# How much kinetic energy does a reaction path leave out? Hydrogen in a palladium contact

The intrinsic reaction coordinate (IRC) is the path of classical nuclei that leave a saddle point while their kinetic energy is continuously and completely removed. This tutorial lets that removal be incomplete and follows the change in the path for hydrogen hopping through a palladium contact layer.

## Where the removal enters

Let $\mathbf x$ collect the mass-weighted Cartesian coordinates $\sqrt{m_i}\,\mathbf r_i$, let $\mathbf g$ and $H$ be the gradient and Hessian of the potential energy $V$ in them, and let $s$ be arc length. Remove kinetic energy with one damping rate $\gamma$ for all nuclei:

$$\ddot{\mathbf x}+\gamma\dot{\mathbf x}+\mathbf g=0 .$$

For $\gamma\to\infty$ the inertial term drops out. Then $\dot{\mathbf x}=-\mathbf g/\gamma$, the kinetic energy $|\mathbf g|^2/2\gamma^2$ vanishes, and the direction of motion is

$$\frac{d\mathbf x}{ds}=-\frac{\mathbf g}{|\mathbf g|}.$$

For internal coordinates $\mathbf q$ with $B=\partial\mathbf q/\partial\mathbf x$ and $G=BB^T$, the chain rule gives $\mathbf g=B^T\mathbf g_q$. Multiplying the path equation by $B$ yields the same path:

$$\frac{d\mathbf q}{ds}=-\frac{G\mathbf g_q}{\sqrt{\mathbf g_q^TG\,\mathbf g_q}} .$$

Two properties hold for every $\gamma\ge 0$:

- **Start.** Near the saddle, a mode with Hessian eigenvalue $h$ varies as $e^{\lambda t}$ with $\lambda^2+\gamma\lambda+h=0$. A growing solution needs $h<0$, so the path leaves along the eigenvector of the one negative eigenvalue.
- **No overall momentum.** If $V$ is invariant under translation and rotation, total momentum and angular momentum each obey $\dot P=-\gamma P$. Starting from zero, they stay zero.

## The first correction

Keep $\gamma$ large but finite. Differentiating $\dot{\mathbf x}\approx-\mathbf g/\gamma$ gives $\ddot{\mathbf x}\approx H\mathbf g/\gamma^2$. Put this back into the equation of motion:

$$\dot{\mathbf x}=-\frac1\gamma\left(\mathbf g+\frac{H\mathbf g}{\gamma^2}\right)+O(\gamma^{-5}).$$

Let $\mathbf t_0=-\mathbf g/|\mathbf g|$. Its derivative along the IRC is the curvature vector

$$\boldsymbol\kappa=-\frac{(1-\mathbf t_0\mathbf t_0^T)H\mathbf t_0}{|\mathbf g|}.$$

Normalising the corrected velocity therefore gives the new direction at the same point:

$$\mathbf t=\mathbf t_0-\frac{|\mathbf g|}{\gamma^2}\,\boldsymbol\kappa+O(\gamma^{-4}).$$

The vector $\boldsymbol\kappa$ points to the inside of the bend, so inertia tilts the motion to the outside.

## A model of the hop

Between an octahedral and a tetrahedral site of an fcc lattice, hydrogen crosses a triangular window of three Pd atoms. Let $z$ be its distance from the window plane, and $u$ the common outward displacement of the three atoms, measured from the saddle. The other atoms are held fixed, so $V$ has no translational or rotational invariance here. With hydrogen mass $m$ and Pd mass $M$, $G=\mathrm{diag}(1/m,\,1/3M)$. Take

$$V=k\left(\frac{z^4}{4}-\frac{d z^3}{3}-d^2z^2\right)+\frac K2\,(u+bz^2)^2,\qquad d=\frac{a}{4\sqrt3}.$$

The tetrahedral site lies at $z=-d$, the octahedral site at $z=2d$, and the saddle at $z=u=0$. The barrier from the octahedral site is $E=8kd^4/3$.

Define $\omega_b^2=2kd^2/m=3E/(4md^2)$ and $\Omega^2=K/3M$. To leading order near the saddle, $z\propto e^{\lambda t}$ with $\lambda^2+\gamma\lambda=\omega_b^2$ and $\lambda>0$. The window obeys

$$\ddot u+\gamma\dot u+\Omega^2(u+bz^2)=0 .$$

Free vibrations of $u$ do not vanish as $t\to-\infty$, so a path that starts at the saddle contains none. Inserting $u=cz^2$ and using $\gamma\lambda=\omega_b^2-\lambda^2$ gives

$$c=-\frac{b\,\Omega^2}{\Omega^2+2\omega_b^2+2\lambda^2}.$$

The IRC value $c_0$ has $\lambda=0$. Since $\lambda\approx\omega_b^2/\gamma$ for strong damping, the first correction is

$$\frac{c}{c_0}\approx1-\frac{2\omega_b^4}{\gamma^2(\Omega^2+2\omega_b^2)} .$$

## How large is it?

The assumed parameters are a lattice constant $a$ of 0.4 nm, $E$ = 0.2 eV, $K$ = 15 eV/Å², and a window closure $4bd^2$ of 10 pm at the octahedral site. With masses of 1.008 and 106.42 amu, they give $\omega_b$ = 6.56 × 10¹³ s⁻¹ and $\Omega$ = 2.13 × 10¹³ s⁻¹. The damping rates in the table are assumed too.

| $\gamma/\omega_b$ | Reduction of $\lvert c\rvert$, first correction (%) | Reduction of $\lvert c\rvert$, full $\lambda$ (%) |
|---|---|---|
| 10 | 0.950 | 0.923 |
| 5 | 3.80 | 3.40 |
| 2 | 23.8 | 14.0 |
| 0 | expansion not defined | 48.7 |

The last row is the upper bound for this model, because $\lambda\le\omega_b$ for every $\gamma\ge0$. At $z$ = 10 pm, the leading term closes the window by 0.00375 pm on the IRC and by 0.00192 pm without damping.

The plot below shows both reductions of $\lvert c\rvert$ against $\gamma/\omega_b$, with $\omega_b$ held at 6.56 × 10¹³ s⁻¹ and $\Omega$ at 2.13 × 10¹³ s⁻¹. Under strong damping the curves merge and fall as $\gamma^{-2}$. Under weak damping the full result levels off towards the bound of 48.7 %, while the first correction keeps rising far above it.

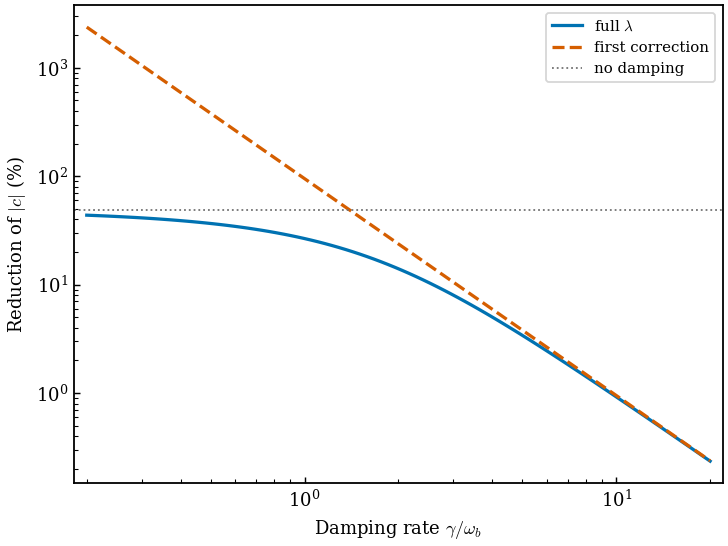

The barrier $E$ does not change, since the stationary points of $V$ do not depend on $\gamma$. What changes near the saddle is the window opening assigned to a given hydrogen position: to leading order, inertia makes the lattice relax less by the time the departing hydrogen first reaches it.